# Prediction: the 2p splitting at nuclear charge 45

Removing a 2p electron costs one of two energies, the L3 or the L2 edge, and their difference is the spin-orbit splitting Δ, the purple arrow in panel (a). Two short formulas estimate Δ by treating the 2p electron as hydrogen-like, with the nuclear charge $Z$ reduced to $Z-s$ by the other electrons. The leading formula keeps only the lowest relativistic order; the Dirac formula keeps all orders. In both, $s$ is fixed once, at argon. The black dots come from self-consistent relativistic (two-component) calculations of whole atoms with a 2p hole.

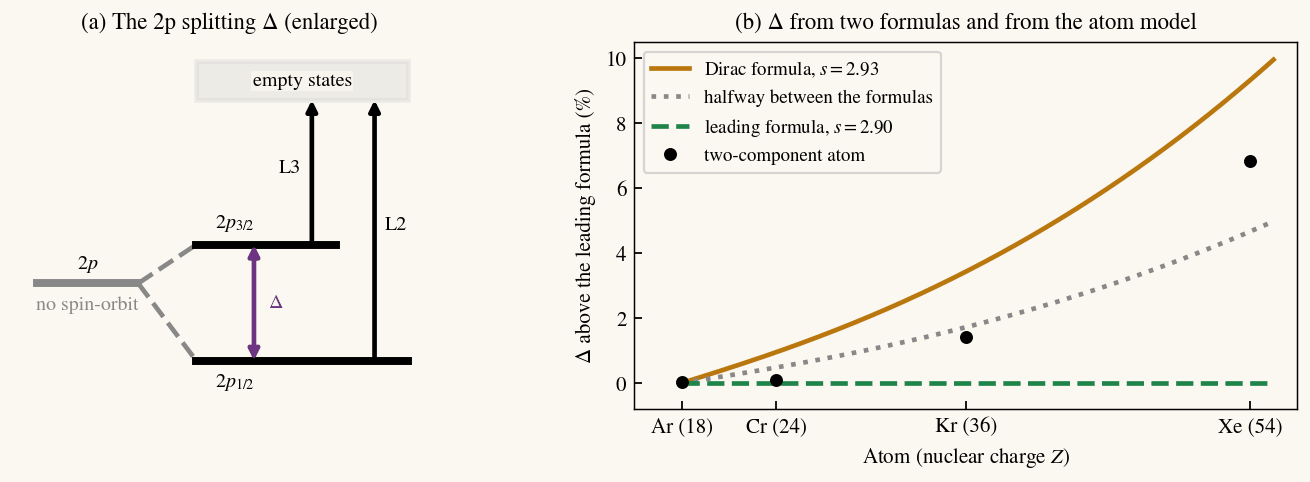

**The change.** Replace xenon by rhodium, $Z=45$, exactly midway between the krypton and xenon ticks. The curves stay where they are, because argon still fixes $s$. Where does the new dot go, and which formula serves it better?

**Start from the overshoot.** In panel (b), measure the vertical distance from the krypton dot up to the orange curve, then do the same at xenon. The orange curve itself climbs steeply between the two atoms, but this distance grows by only about a quarter. It is therefore a safer quantity to interpolate than the height of the dots.

The distance has a physical reading. The Dirac formula already contains the higher relativistic orders for a hydrogen-like electron, so its overshoot says that the fixed $s$ has become too small for the heavier atoms. Since Δ varies roughly as $(Z-s)^4$, a shortfall $\delta s$ raises the result by a fraction of about $4\,\delta s/(Z-s)$. The growing denominator holds the percentage down even while $\delta s$ increases.

**Place the dot.** Halfway between your two distances is about 2¼ percentage points. At $Z=45$ the orange curve stands at 6%, so

$$6-2\tfrac14\approx3\tfrac34 .$$

> **Prediction.** The rhodium dot will lie near 3¾% on the vertical axis, above the dotted line and nearer to the Dirac formula than to the leading one.

In energy, the leading formula is $\Delta=(Z-s)^4/(32c^2)$ in hartree, with $c=137.036$. With $s=2.896$ (2.90 in the legend) it gives 142.3 eV at $Z=45$. Raising that by 3¾% puts the predicted splitting at about 148 eV.

The choice of formula is safer than the exact height. The dotted line passes through 3% at this charge, so the dot could reach it only if the overshoot grew to 3 points. That is more than you measured at either neighbour.

**Where the preference changes.** The dotted line is the border: a dot below it is closer to the leading formula, a dot above it closer to Dirac. A dot lands on the border when its distance from the orange curve is half the curve's height. Just beyond krypton the distance is a little over 2 points, so the tie needs an orange height a little over 4%. Follow the curve to that height and you arrive at $Z$ of about 39 or 40.

This gives each formula its own range among the atoms considered here:

- **Leading formula: chromium and krypton.** It omits the higher relativistic orders, which makes Δ too small, and it also ignores the rise in screening, which makes Δ too large. The two errors partly cancel, and what remains is smaller than the screening error alone.
- **Dirac formula: rhodium, as predicted, and xenon.** It keeps only the screening error. Here the relativistic part is more than twice that error, so the leading formula, even after cancellation, is left with the larger miss.

The simpler formula thus wins at krypton by compensation, and the same compensation should no longer be enough at rhodium.

**How to test it.** Run the same atom calculation for $Z=45$, with its open shells averaged as for chromium. A dot below 3% would overturn the predicted preference. A dot above the line but well away from 3¾% would keep the preference and show that the overshoot does not vary as smoothly as assumed.

The test must use that calculation, not a measured spectrum. The atom model leaves out, among other things, the Breit interaction between electrons, one part of which is estimated to lower Δ by 3–4% in argon and chromium. A shift of that size could change which formula lies closer to experiment.